\section*{Holonomy equals monodromy for orthonormal conformal blocks}

A braid of quasiholes defines two matrices. The \emph{monodromy} describes how a basis of multivalued trial functions changes under analytic continuation. The \emph{holonomy} describes how a state changes under parallel transport. We derive by two methods that, for blocks which are holomorphic up to a Gaussian and orthonormal up to a constant, the two agree apart from the Aharonov--Bohm phase and an error that we bound. At each prompt, write down your prediction before reading the answer.

\subsection*{The bosonic Pfaffian with four quasiholes}

Take an even number $N$ of bosons of charge $Q$ in a plane, in a normal field $B$ with $QB>0$. Lengths are in units of $\ell=\sqrt{\hbar/(QB)}$. The bosons have coordinates $z_j=x_j+iy_j$, and four quasiholes sit at $\eta_\mu=X_\mu+iY_\mu$. We write $\eta$ for the vector of the four positions, $|\eta|^2=\sum_\mu|\eta_\mu|^2$ and $\eta_{\mu\nu}=\eta_\mu-\eta_\nu$. With Jastrow power $q=1$, the pairing $(13)(24)$ defines
\begin{equation}
\Phi_{13}=\mathrm{Pf}\!\left[\frac{(z_i-\eta_1)(z_i-\eta_3)(z_j-\eta_2)(z_j-\eta_4)+(i\leftrightarrow j)}{z_i-z_j}\right]
\prod_{i<j}(z_i-z_j)\,e^{-\sum_j|z_j|^2/4},
\end{equation}
where the diagonal entries of the matrix are zero. The pairings $(12)(34)$ and $(14)(23)$ define $\Phi_{12}$ and $\Phi_{14}$ in the same way. Put
\begin{equation}
u=\sqrt{\eta_{13}\eta_{24}},\qquad v=\sqrt{\eta_{14}\eta_{23}},\qquad w=\sqrt{\eta_{12}\eta_{34}},\qquad u^2=v^2+w^2 .
\end{equation}
Multiplying out shows that the numerators in $\Phi_{12}$ and $\Phi_{14}$ exceed that in $\Phi_{13}$ by $v^2(z_i-z_j)^2$ and $-w^2(z_i-z_j)^2$. The three matrices therefore differ by multiples of the rank-two matrix $z_i-z_j$. A Pfaffian is affine in the coefficient of such a term, because a two-form of rank two has zero wedge square. Hence there is one function $D$ with
\begin{equation}\label{eq:lin}
\Phi_{12}=\Phi_{13}+v^2D,\qquad \Phi_{14}=\Phi_{13}-w^2D .
\end{equation}
The three functions span a space $V(\eta)$ that is unchanged by permutations of the quasiholes. Its conformal-block basis is defined by
\begin{equation}\label{eq:blocks}
\Psi_\pm=C\,\frac{u\Phi_{13}\pm v\Phi_{14}}{\sqrt{u\pm v}},\qquad
C=\prod_{\mu<\nu}\eta_{\mu\nu}^{1/8}\;e^{-\kappa|\eta|^2/4},\qquad \kappa=\frac12 .
\end{equation}
All roots are positive at the base configuration $\eta_1>\eta_2>\eta_3>\eta_4$ on the real axis. Since $(u+v)(u-v)=\eta_{12}\eta_{34}$, no root vanishes while the quasiholes are distinct. The row $\Psi=(\Psi_+,\Psi_-)$ thus has the local form
\begin{equation}\label{eq:holo}
\Psi(\eta)=f(\eta)\,e^{-\kappa|\eta|^2/4},\qquad f\ \text{holomorphic in every }\eta_\mu .
\end{equation}
A bracket of two rows is the $2\times2$ matrix of their scalar products, integrated over the $z_j$ and antilinear in the left entry. The overlap matrix is $G=\langle\Psi|\Psi\rangle$, and $\|\cdot\|$ is the operator norm.

\subsection*{The monodromy}

A braid is a piecewise smooth path of distinct positions that starts at the base configuration and returns to it up to a permutation. The row continued along it returns as $\Psi M$, which defines the monodromy $M$.

\paragraph{Predict.} Quasiholes 1 and 2 turn counterclockwise through $\pi$ about their midpoint. Which factors in \eqref{eq:blocks} wind, and what is the matrix $M_1$?

\paragraph{Answer.} The differences $\eta_{13},\eta_{14},\eta_{23},\eta_{24}$ keep positive real parts, and so do $u$ and $v$. At the end $u$ and $v$ have changed places, as have $\Phi_{13}$ and $\Phi_{14}$. The sum $u+v$ does not wind, so $u-v=\eta_{12}\eta_{34}/(u+v)$ gains the phase $\pi$. In $\Psi_-$ the numerator changes sign and the denominator gains a factor $i$, while $C$ gains $e^{i\pi/8}$. Therefore
\begin{equation}\label{eq:M1}
M_1=e^{i\pi/8}\begin{pmatrix}1&0\\0&i\end{pmatrix}.
\end{equation}

For the exchange of 2 and 3, introduce $\Psi'_\pm=C(u\Phi_{13}\pm w\Phi_{12})/\sqrt{u\pm w}$. Now $u$ and $w$ change places and $u-w=v^2/(u+w)$ winds, so the same argument gives $\Psi'\to\Psi'M_1$. Inserting \eqref{eq:lin} in both bases gives
\begin{equation}
\begin{aligned}
\Psi_\pm&=C\left[\sqrt{u\pm v}\;\Phi_{13}\mp vw\sqrt{u\mp v}\;D\right],\\
\Psi'_\pm&=C\left[\sqrt{u\pm w}\;\Phi_{13}\pm vw\sqrt{u\mp w}\;D\right].
\end{aligned}
\end{equation}
Squaring verifies $\sqrt{u+w}\pm\sqrt{u-w}=\sqrt{2(u\pm v)}$ at the base configuration. It follows that $\Psi=\Psi'F$, and hence that
\begin{equation}\label{eq:M2}
F=\frac1{\sqrt2}\begin{pmatrix}1&1\\1&-1\end{pmatrix},\qquad
M_2=FM_1F=\frac{e^{i\pi/8}}2\begin{pmatrix}1+i&1-i\\1-i&1+i\end{pmatrix}.
\end{equation}
The exchange of 3 and 4 interchanges $u$ and $v$ and winds $\eta_{34}$, so its matrix is again $M_1$. These three exchanges generate all braids, and every $M$ is therefore unitary. The matrices $M_1$ and $M_2$ do not commute, and $M_2^2$ is $e^{i\pi/4}$ times the matrix that interchanges $\Psi_+$ and $\Psi_-$.

\subsection*{From the plasma to orthonormality}

Write $\Psi_\pm=\Lambda\chi_\pm$ with
\begin{equation}
\Lambda=\prod_{i<j}(z_i-z_j)\prod_{i,\mu}(z_i-\eta_\mu)^{1/2}\prod_{\mu<\nu}\eta_{\mu\nu}^{1/4}\;e^{-\sum_j|z_j|^2/4-|\eta|^2/8}.
\end{equation}
Then $|\Lambda|^2$ is the Boltzmann weight of a two-dimensional Coulomb plasma. Two charges $\tau,\tau'$ at distance $d$ contribute $d^{\tau\tau'}$, and a uniform background contributes $\exp[-\tau|z|^2/(2\sqrt2)]$ for a charge $\tau$ at $z$. The exponents give $\tau=\sqrt2$ for a boson and $\tau=1/\sqrt2$ for a quasihole. A screened quasihole thus displaces half a boson and has the electric charge $-\kappa Q$.

The factors $\chi_\pm$ are the Ising conformal blocks of $N$ fermion fields and four spin fields. We adopt their two-component plasma mapping as a premise: $|\chi_+|^2+|\chi_-|^2$ is proportional to a Coulomb-gas integral, regularised at short distance, in which the bosons carry a second kind of charge $\sqrt3$ and auxiliary particles carry $-\sqrt3$. The trace of $G$ is then proportional to the partition function of the combined plasma, with the quasiholes as fixed test charges.

\paragraph{Predict.} If this plasma screens, how does $\mathrm{tr}\,G$ depend on the positions? Does that determine $G$?

\paragraph{Answer.} Screening means that the free energy of the test charges approaches a constant exponentially as they separate, so $\mathrm{tr}\,G$ does the same. This is one condition on a Hermitian matrix with four real parameters. We therefore assume screening entry by entry: along the continued branch, $G$ equals a constant nonzero matrix $G_0$ up to corrections of relative order $e^{-R/\xi}$.

Here $\xi$ is the screening length. The premise is made for the \emph{tube} of all configurations within distance $1$ of the braid or of an elementary exchange. The length $R>0$ is the least distance in this tube between two quasiholes, or between a quasihole and the edge of the droplet.

\paragraph{Predict.} What do \eqref{eq:M1} and \eqref{eq:M2} imply for $G_0$?

\paragraph{Answer.} Continuation turns $G$ into $M^\dagger GM$, so $M^\dagger G_0M=G_0$ up to the same corrections. The matrix $M_1$ multiplies the upper off-diagonal entry by $i$, which forces that entry to vanish to this order. The matrix $M_2^2$ interchanges the diagonal entries, which forces them to agree. Thus
\begin{equation}\label{eq:screen}
G(\eta)=Z\,[1+E(\eta)],\qquad \|E\|\le\epsilon=c_0e^{-R/\xi},
\end{equation}
with $Z>0$ independent of $\eta$. We take $R$ large enough that $\epsilon\le1/2$. Then $G$ is invertible and $V(\eta)$ has dimension two.

\subsection*{The statement to be derived}

Write a state in $V(\eta)$ as $\psi=\Psi c$, with a column $c$ of two coefficients. Parallel transport is the rule that the change of $\psi$ is orthogonal to $V(\eta)$:
\begin{equation}\label{eq:pt}
\langle\Psi|d\psi\rangle=0 .
\end{equation}
The holonomy $U$ is defined by $\psi_{\rm final}=\Psi Uc_{\rm initial}$, with $\Psi$ the original row at the base configuration. Since the continued row returns as $\Psi M$,
\begin{equation}\label{eq:split}
Uc_{\rm initial}=Mc_{\rm final}.
\end{equation}
Define the signed area and the length of the braid by
\begin{equation}
S=\int\omega,\qquad \omega=\frac12\sum_\mu(X_\mu\,dY_\mu-Y_\mu\,dX_\mu),\qquad L=\int|d\eta| .
\end{equation}
The four paths join into closed curves, and $S$ is the area these enclose, counted positive counterclockwise. We shall derive
\begin{equation}\label{eq:result}
\bigl\|U-e^{-i\kappa S}M\bigr\|\le e^{bL}-1,
\end{equation}
with a rate $b$ that falls exponentially with $R$. The phase $-\kappa S$ equals $(-\kappa Q)B\,S\ell^2/\hbar$, the Aharonov--Bohm phase of the quasihole charge. By \eqref{eq:split}, it remains to find how $c$ changes.

\subsection*{First derivation: the Berry connection from the derivative of the overlap}

Inserting $\psi=\Psi c$ in \eqref{eq:pt} gives $G\,dc+\langle\Psi|d\Psi\rangle c=0$, that is,
\begin{equation}\label{eq:conn}
dc=i\mathcal A\,c,\qquad \mathcal A=iG^{-1}\langle\Psi|d\Psi\rangle .
\end{equation}
The Berry connection $\mathcal A$ has parts along $d\eta_\mu$ and along $d\bar\eta_\mu$.

\paragraph{Predict.} One of the two parts can be found without knowing $f$. Which one?

\paragraph{Answer.} By \eqref{eq:holo}, the derivative with respect to $\bar\eta_\mu$ annihilates $f$ and acts on the Gaussian:
\begin{equation}\label{eq:anti}
\partial_{\bar\eta_\mu}\Psi=-\frac\kappa4\eta_\mu\Psi,\qquad
\langle\Psi|\partial_{\bar\eta_\mu}\Psi\rangle=-\frac\kappa4\eta_\mu G .
\end{equation}

\paragraph{Predict.} The other part contains the derivative of $f$. How can it be expressed through $G$?

\paragraph{Answer.} Differentiate $G$ itself. The bra is antilinear, so $\partial_{\eta_\mu}$ acts inside it as $\partial_{\bar\eta_\mu}$, and \eqref{eq:anti} applies again:
\begin{equation}
\partial_{\eta_\mu}G=\langle\partial_{\bar\eta_\mu}\Psi|\Psi\rangle+\langle\Psi|\partial_{\eta_\mu}\Psi\rangle
=-\frac\kappa4\bar\eta_\mu G+\langle\Psi|\partial_{\eta_\mu}\Psi\rangle .
\end{equation}
With the notation $\partial=\sum_\mu d\eta_\mu\,\partial_{\eta_\mu}$, the two parts add to
\begin{equation}
\langle\Psi|d\Psi\rangle=\partial G+\frac\kappa4\sum_\mu(\bar\eta_\mu\,d\eta_\mu-\eta_\mu\,d\bar\eta_\mu)\,G .
\end{equation}
The sum equals $4i\omega$. Therefore
\begin{equation}\label{eq:A}
\mathcal A=-\kappa\,\omega+iG^{-1}\partial G,\qquad G^{-1}\partial G=(1+E)^{-1}\partial E ,
\end{equation}
where the constant $Z$ has cancelled. For $E=0$ the connection is the Aharonov--Bohm term times the unit matrix.

\paragraph{Predict.} What must be known about $E$ to bound the second term directly?

\paragraph{Answer.} Its slope must be known. For this derivation we add the premise that the screening estimate may be differentiated once: along the path, $\|\partial E\|\le c_1e^{-R/\xi}|d\eta|$. Since $\|(1+E)^{-1}\|\le1/(1-\epsilon)$,
\begin{equation}\label{eq:b1}
\|G^{-1}\partial G\|\le b_1|d\eta|,\qquad b_1=\frac{c_1e^{-R/\xi}}{1-\epsilon}.
\end{equation}

The first term of \eqref{eq:A} commutes with every matrix and can be integrated separately. The solution of \eqref{eq:conn} is
\begin{equation}
c_{\rm final}=e^{-i\kappa S}Wc_{\rm initial},\qquad dW=-(G^{-1}\partial G)\,W,
\end{equation}
with $W=1$ at the start. Iterating this equation gives a series of path-ordered integrals whose $k$th term has norm at most $(b_1L)^k/k!$. Summing over $k\ge1$ gives $\|W-1\|\le e^{b_1L}-1$. By \eqref{eq:split}, $U=e^{-i\kappa S}MW$. Because $M$ is unitary, this proves \eqref{eq:result} with $b=b_1$.

\subsection*{Second derivation: a chain of projections and a Fourier estimate}

We start again from \eqref{eq:holo} and \eqref{eq:screen}, without the connection and without a premise on the slope of $E$. Divide the path into short steps, and at each step project the state orthogonally onto the next space $V$. The change of the state is orthogonal to the new space, which is the difference form of \eqref{eq:pt}. As $V$ varies smoothly, the chain converges to parallel transport when the steps shrink.

The projector onto $V(p)$ is $|\Psi(p)\rangle G(p)^{-1}\langle\Psi(p)|$. A step from the configuration $p-\Delta$ to $p$ therefore multiplies $c$ by
\begin{equation}\label{eq:T}
T=G(p)^{-1}\langle\Psi(p)|\Psi(p-\Delta)\rangle .
\end{equation}

\paragraph{Predict.} This is an overlap between different configurations, whereas \eqref{eq:screen} concerns equal ones. What links the two?

\paragraph{Answer.} Holomorphy links them, because both overlaps are built from the same Taylor coefficients. Fix a unit vector $n$ in $\mathbf C^4$ and put $\lambda=\sum_\mu\bar p_\mu n_\mu$. For complex $t$ with $|t|\le1$, the configuration $p+tn$ lies in the tube, so the row
\begin{equation}
g(t)=Z^{-1/2}f(p+tn)\,e^{-\kappa|p|^2/4-\kappa\lambda t/2}=\sum_{k\ge0}g_kt^k
\end{equation}
is holomorphic on this disc. From $|p+tn|^2=|p|^2+2\,\mathrm{Re}(\lambda t)+|t|^2$ we obtain
\begin{equation}
\Psi(p+tn)=Z^{1/2}g(t)\exp\!\left[\frac{i\kappa}2\,\mathrm{Im}(\lambda t)-\frac\kappa4|t|^2\right].
\end{equation}
Define the matrices $h_{jk}=\langle g_j|g_k\rangle$. The overlap at equal configurations, \eqref{eq:screen}, becomes
\begin{equation}\label{eq:gram}
\sum_{j,k\ge0}h_{jk}\,\bar t^{\,j}t^k=e^{\kappa|t|^2/2}\,[1+E(p+tn)],
\end{equation}
and in particular $h_{00}=1+E(p)$. With $n=\Delta/|\Delta|$ and $t=-|\Delta|$, the step \eqref{eq:T} becomes
\begin{equation}\label{eq:step}
T=\exp\!\left[-\frac{i\kappa}2\,\mathrm{Im}\sum_\mu\bar p_\mu\Delta_\mu-\frac\kappa4|\Delta|^2\right]
h_{00}^{-1}\sum_{k\ge0}h_{0k}\,(-|\Delta|)^k .
\end{equation}

\paragraph{Predict.} Suppose first that $E=0$. What is the product of all the steps?

\paragraph{Answer.} The right side of \eqref{eq:gram} is then a function of $\bar tt$. Comparing coefficients gives $h_{0k}=0$ for $k\ge1$, so $T$ is the scalar exponential in \eqref{eq:step}. As the steps shrink, the sum of the $|\Delta|^2$ tends to zero and the sum of the $\mathrm{Im}\sum_\mu\bar p_\mu\Delta_\mu$ tends to $2S$. The product tends to $e^{-i\kappa S}$.

\paragraph{Predict.} For $E\ne0$, the term of first order in $|\Delta|$ contains $h_{01}$. How can $h_{01}$ be extracted from \eqref{eq:gram} without differentiating?

\paragraph{Answer.} Take Fourier components on a circle $t=\rho e^{i\theta}$ with $0<\rho\le1$. The mean over $\theta$ at $\rho=1$ gives the matrix inequality
\begin{equation}\label{eq:mean}
\sum_kh_{kk}\le e^{\kappa/2}(1+\epsilon).
\end{equation}
The first harmonic at radius $\rho$ gives
\begin{equation}\label{eq:harm}
h_{01}\rho+\sum_{k\ge1}h_{k,k+1}\,\rho^{2k+1}
=e^{\kappa\rho^2/2}\int_0^{2\pi}\frac{d\theta}{2\pi}\,e^{-i\theta}E(p+\rho e^{i\theta}n).
\end{equation}
The right side has norm at most $e^{\kappa/2}\epsilon$. For the left side, let $a$ and $a'$ be unit columns. The $h_{jk}$ are scalar products, so the Cauchy--Schwarz inequality and \eqref{eq:mean} give
\begin{equation}
\sum_k|a^\dagger h_{k,k+1}a'|\le\Bigl(\sum_ka^\dagger h_{kk}a\Bigr)^{1/2}\Bigl(\sum_ka'^\dagger h_{kk}a'\Bigr)^{1/2}\le e^{\kappa/2}(1+\epsilon).
\end{equation}
Every term of the sum in \eqref{eq:harm} carries at least the power $\rho^3$. Dividing by $\rho$ therefore yields
\begin{equation}
\|h_{01}\|\le e^{\kappa/2}\left[\frac\epsilon\rho+(1+\epsilon)\rho^2\right].
\end{equation}

\paragraph{Predict.} The radius is still free. Which choice makes both terms vanish at the same rate as $\epsilon\to0$?

\paragraph{Answer.} The choice is $\rho=\epsilon^{1/3}$. With $\kappa=1/2$ and $\epsilon\le1/2$ it gives
\begin{equation}\label{eq:b2}
\|h_{00}^{-1}h_{01}\|\le e^{1/4}\,\frac{2+\epsilon}{1-\epsilon}\,\epsilon^{2/3}\le5e^{1/4}\epsilon^{2/3}<b_2,\qquad b_2=7\epsilon^{2/3}.
\end{equation}

The Cauchy--Schwarz inequality and \eqref{eq:mean} also bound every $\|h_{0k}\|$ by $e^{\kappa/2}(1+\epsilon)$. The terms with $k\ge2$ in \eqref{eq:step} are thus $O(|\Delta|^2)$, uniformly along the path. Each step is its scalar phase times a matrix $1+K$ with $\|K\|\le b_2|\Delta|+O(|\Delta|^2)$. Expanding the ordered product gives
\begin{equation}
\Bigl\|\prod(1+K)-1\Bigr\|\le\prod(1+\|K\|)-1\le\exp\Bigl(\sum\|K\|\Bigr)-1 .
\end{equation}
As the steps shrink, the scalar phases multiply to $e^{-i\kappa S}$ and the limit of the bound is at most $e^{b_2L}-1$. With \eqref{eq:split} and the unitarity of $M$, this proves \eqref{eq:result} with $b=b_2$.

\subsection*{A check on a solvable model}

Take a model with one moving coordinate $\eta$, orthonormal vectors $|k\rangle$ and an assumed exponent $0<\alpha<1$:
\begin{equation}
\Psi_\alpha=e^{-\kappa|\eta|^2/4}\sum_{k\ge0}\frac{(\sqrt{\kappa/2}\;\eta)^{k+\alpha}}{\sqrt{\Gamma(k+1+\alpha)}}\,|k\rangle .
\end{equation}
It has the form \eqref{eq:holo}, and its monodromy around the origin is $e^{2\pi i\alpha}$. Two orthogonal copies with the assumed exponents $\alpha=0.125$ and $\alpha=0.625$ reproduce $M_1^2$. With $s=\kappa|\eta|^2/2$, the squared norm is $G=e^{-s}\sum_kP_k$, where $P_k=s^{k+\alpha}/\Gamma(k+1+\alpha)$. Termwise differentiation gives $G'=s^{\alpha-1}e^{-s}/\Gamma(\alpha)$, so $G$ rises from $0$ to $1$.

\paragraph{Predict.} What is the Berry phase $\gamma$ on a counterclockwise circle of large radius $r$?

\paragraph{Answer.} On this circle $\kappa S=2\pi s$, so \eqref{eq:result} predicts that $(\gamma+\kappa S)/2\pi$ tends to $\alpha$, modulo integers. For a direct calculation, drop the factor $e^{i\alpha\theta}$, where $\theta$ is the polar angle. The state is then single-valued, with components proportional to $\sqrt{P_k}\,e^{ik\theta}$. Hence $\gamma=-2\pi\langle k\rangle$, the mean being taken with the weights $P_k$. Since $s\,dP_k/ds=(k+\alpha)P_k$, we have $\langle k\rangle+\alpha=s+sG'/G$, and
\begin{equation}
\frac{\gamma+\kappa S}{2\pi}=s-\langle k\rangle=\alpha-\frac{s^\alpha e^{-s}}{\Gamma(\alpha)\,G}.
\end{equation}
Summing the series gives these values of $s-\langle k\rangle$ for the model:
\begin{center}
\begin{tabular}{ccc}
$r$ & $\alpha=0.125$ & $\alpha=0.625$\\ \hline
4 & 0.12211 & 0.59442\\
6 & 0.12498 & 0.62466
\end{tabular}
\end{center}
At the larger radius both values agree with $\alpha$ to better than one part in a thousand.

The plot below shows $(\gamma+\kappa S)/2\pi=s-\langle k\rangle$ against the radius $r$ for $\kappa=1/2$, with horizontal lines at the monodromy exponents $\alpha=0.125$ and $\alpha=0.625$. The monodromy is the same on every circle, whereas the Berry phase, with the Aharonov--Bohm part removed, starts from zero on small circles. It rises to the monodromy value only as $G$ becomes constant, with a remainder that falls at large radius as $s^\alpha e^{-s}$.

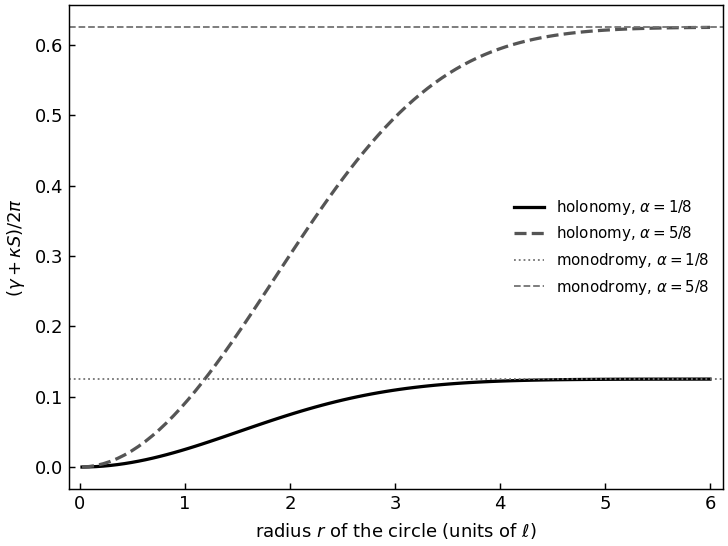

\subsection*{What each route assumes}

\paragraph{Both routes.} Both use the holomorphic form \eqref{eq:holo}, a space $V$ that returns to itself after the braid, and the orthonormality \eqref{eq:screen}. The first two follow from the explicit functions. The third rests on entrywise screening, which is a premise. To identify $U$ with a time evolution, we further assume that $V(\eta)$ is a degenerate eigenspace of a Hamiltonian that depends smoothly and symmetrically on the positions, with a gap to the rest of the spectrum. Kato's adiabatic theorem then gives $U$ as the limit of slow motion, once the dynamical phase is removed.

\paragraph{Predict.} Would it suffice for $G$ to be proportional to the unit matrix, with a factor that depends on position?

\paragraph{Answer.} It would not. Multiply both blocks by $\prod_{\mu<\nu}\eta_{\mu\nu}^\beta$ with real $\beta$. The space $V$, and with it $U$, is unchanged, and $G$ is multiplied by a scalar function. Yet the monodromy of each counterclockwise exchange gains $e^{i\pi\beta}$. In \eqref{eq:A}, $G^{-1}\partial G$ gains $\beta\sum_{\mu<\nu}d\eta_{\mu\nu}/\eta_{\mu\nu}$, whose integral $i\pi\beta$ supplies the compensating factor $e^{-i\pi\beta}$ in $W$. The constancy of $Z$ is thus what singles out the exponent $1/8$ in \eqref{eq:blocks}.

\paragraph{The first route.} It needs $G$ and its first derivatives on the path, and uses no estimate in the rest of the tube. The bound on the slope is an additional premise, since a small function can have a large slope: $\epsilon\sin(X/\epsilon)$ has size $\epsilon$ and slope $1$ at $X=0$. In return, the route gives the connection \eqref{eq:A} itself and the rate \eqref{eq:b1}, proportional to $e^{-R/\xi}$.

\paragraph{The second route.} It needs the bound on $E$ throughout the tube, and uses the positivity of the scalar product through the Cauchy--Schwarz inequality. It assumes nothing about derivatives of $E$. The coefficient of $t$ in \eqref{eq:gram} shows that $h_{01}$ is the holomorphic derivative of $E$ along $n$, so this route derives a bound on the slope. Its rate \eqref{eq:b2} is proportional to $e^{-2R/(3\xi)}$.

\paragraph{The common limit.} Let $R$ grow together with the droplet, with $c_0$, $c_1$ and $\xi$ independent of $R$ and $N$, and let $L$ grow at most as a power of $R$. Then $bL\to0$ on either route, and
\begin{equation}
e^{i\kappa S}\,U\longrightarrow M .
\end{equation}
Under these premises, the braid matrices of the bosonic Pfaffian, with the Aharonov--Bohm phase removed, are the matrices \eqref{eq:M1} and \eqref{eq:M2} obtained by analytic continuation of the blocks.